# Field-plate screening of trapped surface charge

## The question and my conventions

Electrons trapped at the surface of an AlGaN barrier repel electrons from the two-dimensional electron gas (2DEG) beneath it. I want the number of 2DEG electrons lost per trapped electron, first under a grounded field plate and then without a plate. I also want the resulting change in the resistance of the channel segment.

The $z$ axis points from the plate into the semiconductor:

- the plate is at $z=-t_d$;
- the dielectric, of permittivity $\varepsilon_d$, fills $-t_d<z<0$;
- the trapped electrons sit in the plane $z=0$;
- the barrier, of permittivity $\varepsilon_b$, fills $0<z<t_b$;
- the 2DEG is a sheet at $z=t_b$.

Permittivities are absolute and refer to fields along $z$. The elementary charge is $q>0$. Trapping adds the areal charge $-qn_t$ at $z=0$. I count the loss of 2DEG electrons as positive, $\Delta n_s=n_{s0}-n_s$, so the areal charge of the 2DEG changes by $+q\Delta n_s$. The layer capacitances per area are

$$C_d=\frac{\varepsilon_d}{t_d},\qquad C_b=\frac{\varepsilon_b}{t_b}.$$

## Premises

1. All quantities are uniform in the plane, so fields point along $z$.
2. The dielectrics are linear. Polarisation charges, ionised donors and all other fixed charges are the same before and after trapping.
3. The plate is held at ground. The 2DEG is connected to a grounded source and carries a current small enough that its voltage drop can be set to zero.
4. The electrostatic potential of the 2DEG sheet does not shift when its density changes. I relax this premise later.
5. The displacement below the 2DEG does not change: the buffer charge is fixed and no electrode below takes up charge.
6. Some electrons remain in the 2DEG, so the sheet still connects to the source.

I compare two stationary states, one before trapping and one after it, and write $\delta$ for the difference. By premise 2 the fixed charges cancel in this difference. What remains is a linear electrostatic problem with one source, the sheet $-qn_t$.

## Potential of the trapped sheet

Premises 3 and 4 give the boundary values

$$\delta\phi(-t_d)=0,\qquad \delta\phi(t_b)=0.$$

Let $\psi=\delta\phi(0)$ be the unknown potential change at the trapped sheet. Neither layer contains a change of charge in its interior, so $\delta D$ is constant in each layer and $\delta\phi$ is linear there. With $\delta D=-\varepsilon\,d\delta\phi/dz$,

$$\delta D_d=-\varepsilon_d\frac{\psi-0}{t_d}=-C_d\psi,\qquad
\delta D_b=-\varepsilon_b\frac{0-\psi}{t_b}=C_b\psi.$$

Gauss's law at $z=0$ says that the displacement jumps by the added areal charge:

$$\delta D_b-\delta D_d=-qn_t
\quad\Longrightarrow\quad
(C_b+C_d)\psi=-qn_t.$$

Hence

$$\psi=-\frac{qn_t}{C_b+C_d}.$$

The two capacitances add because the trapped sheet faces two electrodes whose potentials are both unchanged.

## Charge taken from the 2DEG

Gauss's law at $z=t_b$, with $\delta D=0$ below the sheet by premise 5, gives

$$0-\delta D_b=q\Delta n_s
\quad\Longrightarrow\quad
q\Delta n_s=-C_b\psi.$$

I insert $\psi$ and obtain the result:

$$\boxed{\;\Delta n_s=n_t\,\frac{C_b}{C_b+C_d}
=n_t\,\frac{\varepsilon_b/t_b}{\varepsilon_b/t_b+\varepsilon_d/t_d}\;}$$

The rest of the compensating charge is on the plate. Its areal charge changes by

$$\delta\sigma_p=\delta D_d=-C_d\psi=qn_t\frac{C_d}{C_b+C_d}.$$

The sum $q\Delta n_s+\delta\sigma_p$ equals $qn_t$, so the added charges are neutral as a whole. The plate does not remove the trapped electrons. It supplies part of the positive charge on which their field lines end.

I call the fraction taken from the 2DEG the screening factor:

$$S=\frac{\Delta n_s}{n_t}=\frac{1}{1+C_d/C_b},\qquad
\frac{C_d}{C_b}=\frac{\varepsilon_d t_b}{\varepsilon_b t_d}.$$

A smaller $S$ means better protection of the channel. At fixed barrier, $S$ falls when $t_d$ is reduced or $\varepsilon_d$ is raised. To keep $S$ at or below a chosen value $S_*$ between 0 and 1, I need $C_d/C_b\ge(1-S_*)/S_*$, which is

$$t_d\le \frac{\varepsilon_d}{\varepsilon_b}\,t_b\,\frac{S_*}{1-S_*}.$$

## The same split from the field energy

A second route checks the division of charge. Let $\sigma_s$ be the positive charge per area added to the 2DEG. Neutrality leaves $qn_t-\sigma_s$ for the plate. The energy per area of the difference field is

$$U(\sigma_s)=\int_{-t_d}^{t_b}\frac{(\delta D)^2}{2\varepsilon}\,dz
=\frac{\sigma_s^2}{2C_b}+\frac{(qn_t-\sigma_s)^2}{2C_d}.$$

Its derivative is

$$\frac{dU}{d\sigma_s}=\frac{\sigma_s}{C_b}-\frac{qn_t-\sigma_s}{C_d}.$$

The first term is the potential change of the 2DEG relative to the trapped sheet. The quotient subtracted from it is that of the plate relative to the same sheet. Both electrodes have zero potential change, so the derivative vanishes. This gives $\sigma_s=qn_tC_b/(C_b+C_d)$, as before. The second derivative, $1/C_b+1/C_d$, is positive, so the split is the energy minimum.

## Without the plate

I now remove the plate and keep the dielectric. The premise for the space above the trapped sheet becomes $\delta D=0$: no electrode there takes up charge. Gauss's law at $z=0$ then reads

$$\delta D_b-0=-qn_t,$$

and Gauss's law at $z=t_b$ gives

$$\Delta n_s=n_t.$$

Each trapped electron now costs one 2DEG electron. The boxed formula has the same limit for $t_d\to\infty$, where $C_d\to0$. The potential change of the trapped sheet follows from $C_b\psi_0=-qn_t$:

$$\psi_0=-\frac{qn_t}{C_b}.$$

Therefore $\psi/\psi_0=C_b/(C_b+C_d)=S$. The plate reduces the surface potential change by the same factor as the electron loss.

## Consequence for the dynamic on-resistance

By dynamic on-resistance I mean the resistance at small drain bias while the traps are still filled. I consider one uniform channel segment of length $L$ and width $W$, and assume that its mobility $\mu$ does not change on trapping. Its resistance is

$$R=\frac{L}{Wq\mu n_s}.$$

With $\nu=n_t/n_{s0}$, the ratios to the resistance $R_0$ before trapping are

$$\frac{R_{\rm plate}}{R_0}=\frac{1}{1-S\nu},\qquad
\frac{R_{\rm bare}}{R_0}=\frac{1}{1-\nu}.$$

Premise 6 requires $S\nu<1$ in the first case and $\nu<1$ in the second. The trapped density at which the calculated 2DEG density reaches zero is thus $n_{s0}/S$ under the plate and $n_{s0}$ without it.

The ratio of the two resistance increases is

$$\frac{R_{\rm plate}-R_0}{R_{\rm bare}-R_0}
=S\,\frac{1-\nu}{1-S\nu}.$$

For $0<\nu<1$ and $0<S<1$ the last fraction is below 1. The plate therefore reduces the resistance increase by more than the factor $S$. The reason is that $1/n_s$ rises faster than linearly as electrons are lost.

## Relaxing the fixed sheet potential

Premise 4 treats the 2DEG as an ideal metal sheet. I replace it by a model with one parabolic, spin-degenerate subband, filled up to the Fermi energy as in the zero-temperature limit. The subband bottom follows the electrostatic energy at the sheet rigidly.

Counting states in the plane, with effective mass $m^*$ and Fermi energy $\zeta$ above the subband bottom, gives

$$n_s=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{m^*}{\pi\hbar^2}\,\zeta,
\qquad k_F^2=\frac{2m^*\zeta}{\hbar^2}.$$

The loss $\Delta n_s$ lowers $\zeta$ by $\pi\hbar^2\Delta n_s/m^*$. The source fixes the electrochemical potential, so $-q\,\delta\phi(t_b)+\delta\zeta=0$ and

$$\delta\phi(t_b)=-\frac{q\Delta n_s}{C_q},\qquad C_q=\frac{q^2m^*}{\pi\hbar^2}.$$

The potential drop across the barrier now gives

$$q\Delta n_s=C_b\left[\delta\phi(t_b)-\psi\right]
\quad\Longrightarrow\quad
-\psi=q\Delta n_s\left(\frac1{C_b}+\frac1{C_q}\right).$$

Gauss's law at the trapped sheet reads $C_d\psi=q\Delta n_s-qn_t$. Eliminating $\psi$ yields

$$S_q=\frac{\Delta n_s}{n_t}=\frac{1}{1+C_d/C_b+C_d/C_q}.$$

For $C_q\to\infty$ this returns $S$. At finite $C_q$ it is smaller, so within this model the boxed formula overestimates the loss. Without the plate, $\Delta n_s=n_t$ still holds, because that result used Gauss's law and no statement about the sheet potential.

## Numerical illustration: Al₂O₃ on AlGaN

I take 20 nm of Al₂O₃ on a 25 nm AlGaN barrier. The oxide is modelled as corundum with its $c$ axis along $z$. The component I need is then the static dielectric constant parallel to $c$, with the compiled value 11.614 (Stokey 2021), which I apply to the film. For the barrier I assume a relative permittivity of 9. I also assume an initial 2DEG density of 10¹³ cm$^{-2}$, the same with and without the plate, and prescribe a trapped density of 5 × 10¹² cm$^{-2}$.

The capacitances are $C_d=$ 0.514 µF cm$^{-2}$ and $C_b=$ 0.319 µF cm$^{-2}$. They give $S=$ 0.383.

| Quantity | With plate | Without plate |
|---|---|---|
| Electron loss $\Delta n_s$ (cm$^{-2}$) | 1.91 × 10¹² | 5 × 10¹² |
| Remaining density $n_s$ (cm$^{-2}$) | 8.09 × 10¹² | 5.00 × 10¹² |
| Potential change at the trapped sheet (V) | −0.962 | −2.51 |
| Resistance ratio $R/R_0$ | 1.24 | 2 |

For this model stack, less than half of the trapped charge is compensated by the 2DEG. The dielectric thickness at which the split would be equal is $\varepsilon_dt_b/\varepsilon_b=$ 32.3 nm.

The electron loss under the plate rises steeply with $t_d$ while the dielectric is thin, then bends over towards the value without a plate. Plotted is $S=\Delta n_s/n_t$ from the ideal-sheet formula, with the barrier held at 25 nm and the relative permittivities at 11.614 for the oxide and 9 for the barrier. To the left of the vertical line the plate takes up more of the compensating charge than the 2DEG, to the right of it less.

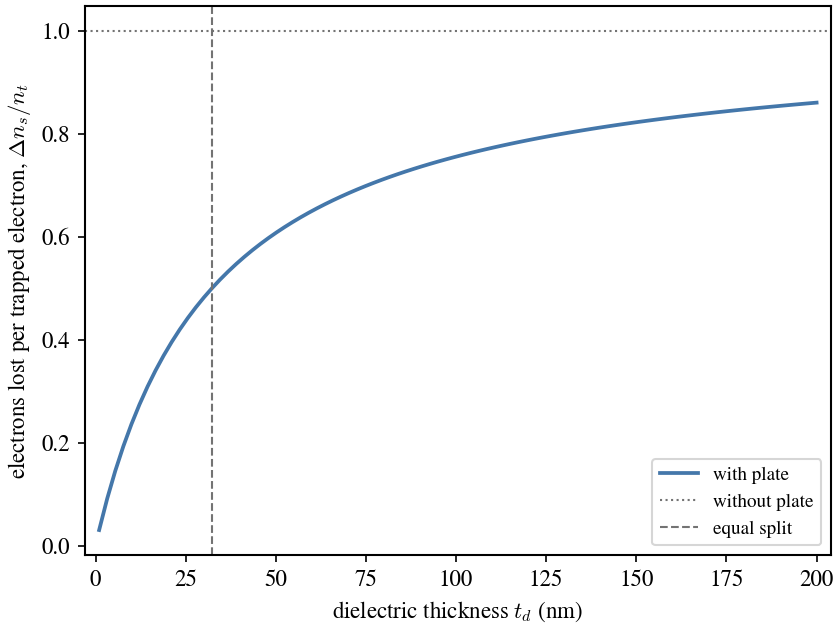

With an assumed effective mass of 0.2 electron masses, the subband model gives $S_q=$ 0.377. The ideal-sheet formula therefore overestimates the electron loss under the plate by 1.5 % relative to that model.